# Modulus of a porous film from capillary contraction: solution key

## Question

A porous film is clamped to a rigid substrate, and its pores are filled with a liquid in equilibrium with its own vapour. The relative vapour pressure $x$ is lowered from $1$ while the pores stay filled. Show by two independent methods that the thickness strain relative to saturation is

$$\varepsilon=\frac{bRT}{V_mM}\ln x ,$$

and state what each method assumes. Then apply the result to isopropanol in a soft methylsilsesquioxane film. [20 marks]

**Conventions.** Tension and extension are positive. The strain is $\varepsilon=(h-h_s)/h_s$, where $h_s$ is the thickness at $x=1$. The $z$ axis is normal to the film. A carrier gas holds the total gas pressure at a constant value $P$, and $x$ is the vapour's partial pressure divided by its value over a flat liquid surface at the same $T$ and $P$. $V_m$ is the molar volume of the liquid.

The skeleton has bulk modulus $K$, shear modulus $G$ and Lamé constant $\lambda=K-\tfrac23G$, all at fixed liquid pressure. Its uniaxial-strain modulus is $M=\lambda+2G=K+\tfrac43G$. The solid between the pores has bulk modulus $K_s$. The stress coefficient is $b=1-K/K_s$.

## Derivation 1: balance of forces [7 marks]

**Step 1. Pressure in the liquid.** At $x=1$ the liquid has the pressure $P$. For an ideal vapour, lowering the relative pressure to $x$ changes the chemical potential by $RT\ln x$. For an incompressible liquid, a pressure change $q=p_L-P$ changes it by $V_mq$. Equilibrium requires the two changes to be equal:

$$q=\frac{RT}{V_m}\ln x .$$

For $x<1$, $q$ is negative.

**Step 2. Stress law of the filled film.** From here $\sigma_{ij}$ and $\varepsilon_{ij}$ denote changes from the saturated state, with $\sigma_{ij}$ the total stress carried by solid and liquid together. Linear elasticity allows the loading to be split into two parts.

*Part (i).* The pressure $q$ acts on the pore walls and on the outer boundary alike. A homogeneous, isotropic solid then carries the uniform stress $-q\,\delta_{ij}$ and strains uniformly, pores included. The strain of the film is

$$\varepsilon^{(i)}_{ij}=-\frac{q}{3K_s}\,\delta_{ij}.$$

*Part (ii).* The liquid pressure is unchanged, and the remaining stress $\sigma_{ij}+q\,\delta_{ij}$ acts on the skeleton. The strain in this part is $\varepsilon_{ij}-\varepsilon^{(i)}_{ij}$, so Hooke's law for the skeleton reads

$$\sigma_{ij}+q\,\delta_{ij}=\lambda\left(\varepsilon_{kk}+\frac{q}{K_s}\right)\delta_{ij}+2G\left(\varepsilon_{ij}+\frac{q}{3K_s}\,\delta_{ij}\right).$$

The terms in $q$ on the right add up to $(\lambda+\tfrac23G)\,q/K_s=Kq/K_s$. Hence

$$\sigma_{ij}=\lambda\,\varepsilon_{kk}\,\delta_{ij}+2G\,\varepsilon_{ij}-b\,q\,\delta_{ij},\qquad b=1-\frac{K}{K_s}.$$

**Step 3. Boundary conditions.** Clamping gives $\varepsilon_{xx}=\varepsilon_{yy}=0$, and the shear strains vanish in a laterally uniform film. Consider the slab between the top surface and any plane parallel to it. The gas pushes on the slab with the constant pressure $P$. The forces of the menisci at the pore mouths are internal to the slab. The total normal stress on the plane therefore stays at $-P$, and its change is $\sigma_{zz}=0$.

**Step 4. Strain.** With $\varepsilon_{zz}=\varepsilon$ the normal component of the stress law is

$$0=M\varepsilon-bq .$$

Inserting $q$ from step 1 gives

$$\boxed{\varepsilon=\frac{bq}{M}=\frac{bRT}{V_mM}\ln x}$$

The in-plane component gives $\sigma_{xx}=\lambda\varepsilon-bq=-2Gbq/M$. For $b>0$ and $x<1$ this is a tension: the film thins, while the substrate prevents it from shrinking sideways.

## Derivation 2: a Maxwell relation [7 marks]

**Step 1. Thermodynamic potential.** Take skeleton and pore liquid together as an open system at constant $T$. Let $f$ be its Helmholtz energy and $n$ its amount of liquid, both per unit volume of the saturated film. Let $s$ be the total normal stress. The lateral dimensions are fixed, so mechanical work is done through the thickness alone:

$$df=s\,d\varepsilon+\mu\,dn .$$

The potential $\omega=f-\mu n$ then obeys

$$d\omega=s\,d\varepsilon-n\,d\mu .$$

Since the mixed second derivatives of $\omega$ are equal,

$$\left(\frac{\partial s}{\partial\mu}\right)_{\varepsilon}=-\left(\frac{\partial n}{\partial\varepsilon}\right)_{\mu}.$$

The stress produced by the vapour is thus obtained from a count of liquid.

**Step 2. Liquid taken up on stretching.** Let $\phi$ be the pore volume per unit volume of the saturated film. Filled pores hold $n=\phi/V_m$. At constant $\mu$ the liquid pressure is constant, since $d\mu=V_m\,dp_L$ at constant $T$.

Stretch the film by $d\varepsilon$ in this condition. The lateral strains are zero, so $d\varepsilon$ is also the volume strain of the film, and the mean total stress rises by $K\,d\varepsilon$. The liquid pressure has not changed, so to first order the solid carries this whole increase. The volume of the solid, per unit volume of film, grows by $K\,d\varepsilon/K_s$. The rest of the added volume is pore space:

$$d\phi=d\varepsilon-\frac{K}{K_s}\,d\varepsilon=b\,d\varepsilon .$$

Therefore

$$\left(\frac{\partial n}{\partial\varepsilon}\right)_{\mu}=\frac{b}{V_m}.$$

**Step 3. Strain at constant load.** At constant $\mu$ the stiffness is the one at fixed liquid pressure, $(\partial s/\partial\varepsilon)_\mu=M$. Together with the Maxwell relation this gives

$$ds=M\,d\varepsilon-\frac{b}{V_m}\,d\mu .$$

The gas holds $s=-P$, so $ds=0$ and

$$\frac{d\varepsilon}{d\mu}=\frac{b}{V_mM}.$$

**Step 4. Integration.** For an ideal vapour $d\mu=RT\,d\ln x$. Integrating from saturation, where $x=1$ and $\varepsilon=0$, with constant $b$, $V_m$ and $M$ gives

$$\boxed{\varepsilon=\frac{bRT}{V_mM}\ln x}$$

## What each route assumes [3 marks]

**Both routes** take the following as premises:

- The temperature is constant, the vapour is ideal and the liquid is incompressible.
- The pores stay filled over the range of $x$ used, and the liquid is in equilibrium with the vapour.
- The liquid does not dissolve in the solid.
- The film is laterally uniform, and the substrate is rigid.
- Strains are small, and the skeleton is linear and isotropic with constant moduli.

**Derivation 1** also assumes that loads can be superposed and that the solid between the pores is homogeneous and isotropic. The latter makes the uniform strain in part (i) a solution. The stress of the solid–liquid interface is taken as independent of $x$, so that it cancels in the difference from saturation.

**Derivation 2** also assumes that deformation and filling are reversible, so that $\omega$ is a function of $\varepsilon$ and $\mu$. The liquid is taken to have its bulk density up to the pore wall, which gives $n=\phi/V_m$. The energy and liquid content of the menisci at the top surface are taken as independent of $\varepsilon$. A homogeneous solid is needed solely for the identification $b=1-K/K_s$. If $b$ is instead defined as $(\partial\phi/\partial\varepsilon)_\mu$, the other steps stand without that premise.

## Application [3 marks]

**Data.** The film has $M=$ 2 GPa and $h_s=$ 200 nm, at $T=$ 298 K. The model uses an assumed molar volume $V_m=$ 75 cm³/mol for isopropanol and an assumed stress coefficient $b=$ 0.8. The numerical results are those of this model.

**(a) Predicted contraction.** At $x=$ 0.5 the liquid pressure relative to the gas is

$q=RT\ln x/V_m=$ −22.9 MPa.

The thickness strain is

$\varepsilon=bq/M=$ −0.916 %,

which corresponds to a thickness change $h_s\varepsilon=$ −1.83 nm.

**(b) Modulus from readings.** Two constructed readings are to be evaluated as if $M$ were unknown:

| $x$ | $h$ (nm) |
|---|---|
| 0.9 | 199.72 |
| 0.5 | 198.17 |

The slope of the strain against $\ln x$ is

$$m=\frac{h_1-h_2}{h_s\ln(x_1/x_2)},$$

with the value $m=$ 0.0132. Since $m=bRT/(V_mM)$, the modulus is

$$M=\frac{bRT}{V_m\,m},$$

with the value $M=$ 2.00 GPa. It differs from the stated modulus by 0.22 %.

The plot below shows the predicted strain against $\ln x$ for the stated modulus, half of it and twice it, with $T=$ 298 K, $V_m=$ 75 cm³/mol and $b=$ 0.8 held fixed. A stiffer film gives a flatter line, and the two constructed readings lie close to the line for the stated modulus.

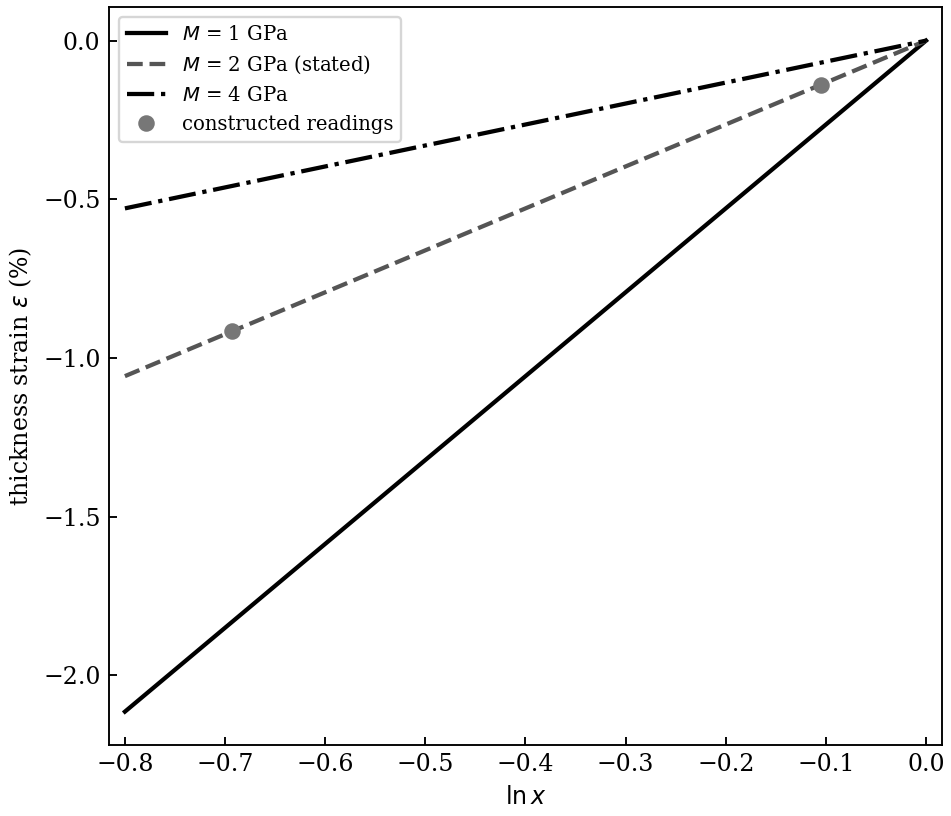

**(c) Uncertainty.** Let each thickness reading have an independent standard uncertainty $\delta=$ 0.02 nm, and take all other quantities as exact. Since $M\propto1/(h_1-h_2)$, first-order propagation gives

$$\frac{\delta M}{M}=\frac{\sqrt2\,\delta}{h_1-h_2},$$

so that $\delta M=$ 0.037 GPa.

The slope fixes the ratio $M/b=RT/(V_m\,m)=$ 2.51 GPa. A relative error in $b$ therefore passes in full to $M$.